A single oxygen-type coordinate (mass 32 u) moves in an isolated quartic double well with barrier $D=80$ meV and minima at $\pm25$ pm, rough scales for the soft mode of cubic hafnia. Its classical free energy $F$ is bounded from above using a harmonic trial oscillator, either centred on the barrier top or displaced into one well. The grey band runs from 300 K (left edge) to 2800 K (right edge). In panel (d), "quantum shift" is the amount by which quantum motion raises $F$ above its classical value.

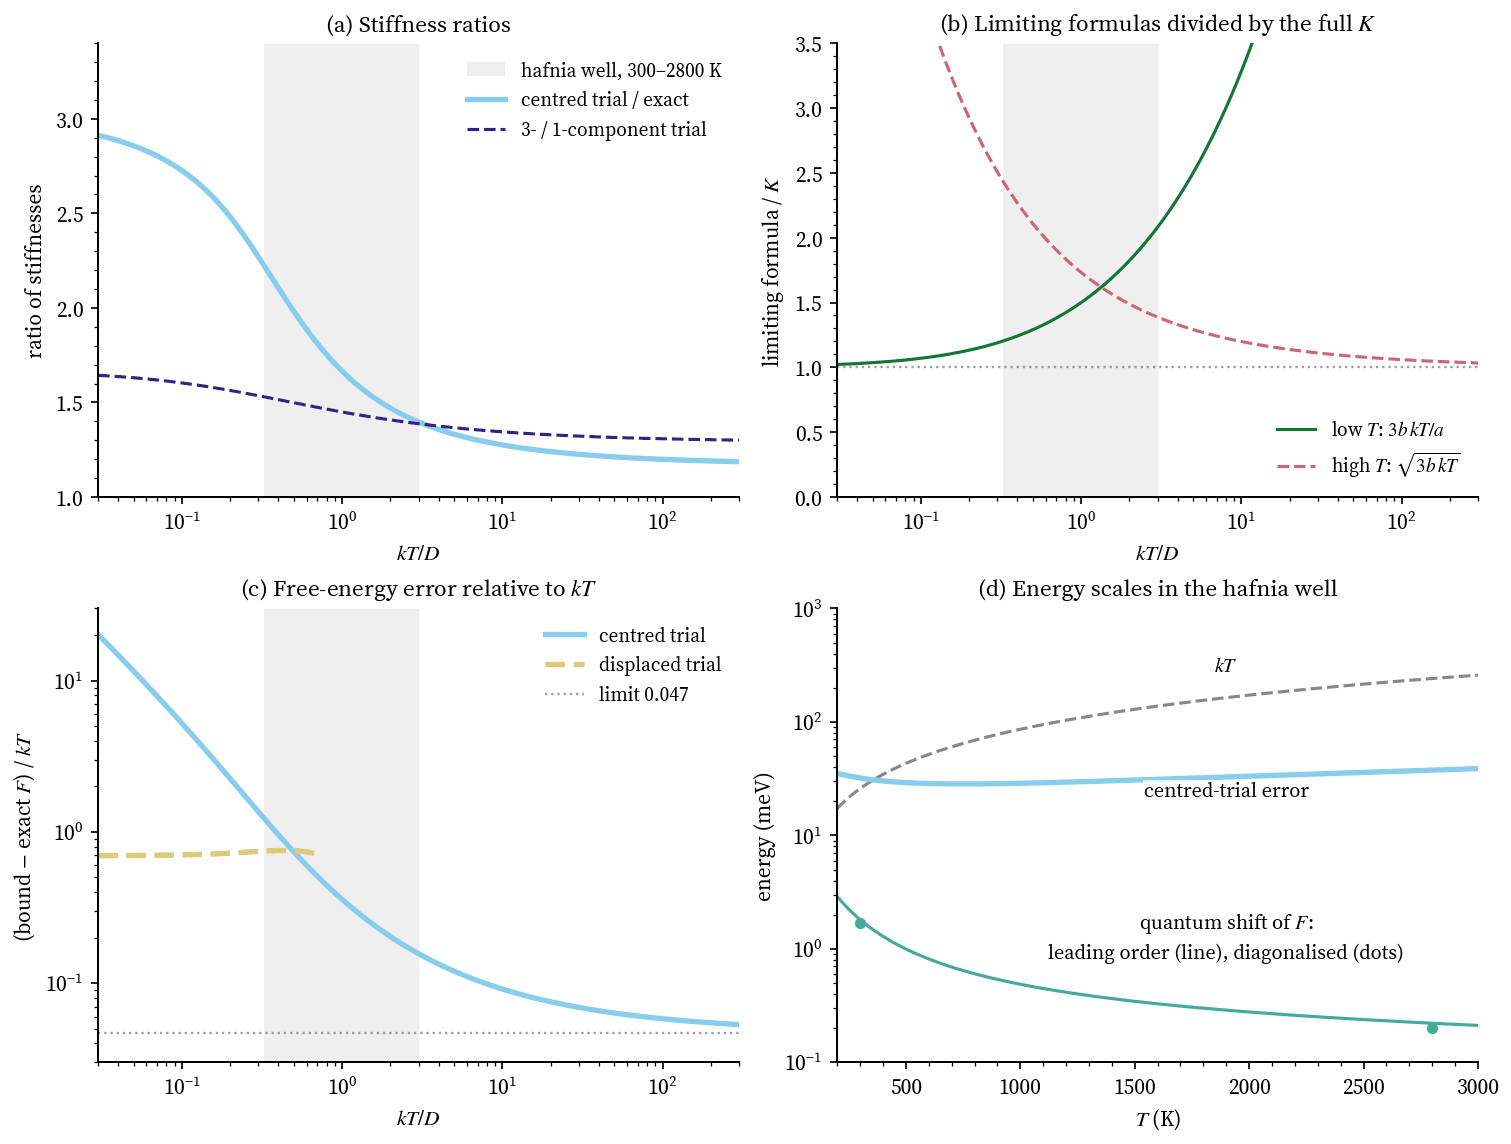

**Exercise**

1. You start from the classical centred trial. At 300 K and at 2800 K, how many times larger is its error than the quantum shift? Use the dots for the latter.
2. At 300 K the displaced Gaussian sits at 23 pm with a standard deviation of 5 pm. Replace it by an equal mixture of itself and its mirror image. Estimate the remaining classical error in meV. Is quantum motion still negligible beside it?
3. Up to what temperature does the displaced solution, from which this mixture is built, exist?

**Solution**

1. In panel (d), the light-blue curve at 300 K lies near 32 meV and the teal dot near 1.7 meV, a ratio of about 19. The same two readings at 2800 K give a ratio near 190. The first correction to make is therefore to the shape of the trial distribution, and heating strengthens that verdict: the quantum shift falls by almost a factor of ten, while the trial error stays within tens of meV.

2. The two Gaussians barely overlap, so mixing them leaves the mean energy unchanged and adds an entropy $k\ln2$. The bound drops by $kT\ln2$, or 0.69 in the units of panel (c). Read the yellow curve where it meets the left edge of the band: about 0.75. What remains is
$$(0.75-0.69)\,kT\approx0.06\times26\ \text{meV}\approx1.6\ \text{meV}.$$
A reading error of 0.03 changes this by 0.8 meV, so the result is good only to "one or two meV". That is the size of the quantum shift at 300 K, which can no longer be neglected. Both quantities are measured upwards from the classical $F$, so this improved classical bound may land close to the quantum free energy through cancellation.

3. The yellow curve stops just before $kT/D=0.7$. This corresponds to $kT=56$ meV, so the solution ends a little below 650 K. The full $kT\ln2$ gain requires well-separated Gaussians, so the simple estimate in part 2 can fail before that point.

For this well, then, the trial's shape is the large effect from 300 to 2800 K, and quantum motion matters at 300 K only once the classical error has been cut to the meV level. Coupling between cells, absent here, must be added before any conclusion about the crystal's phase stability.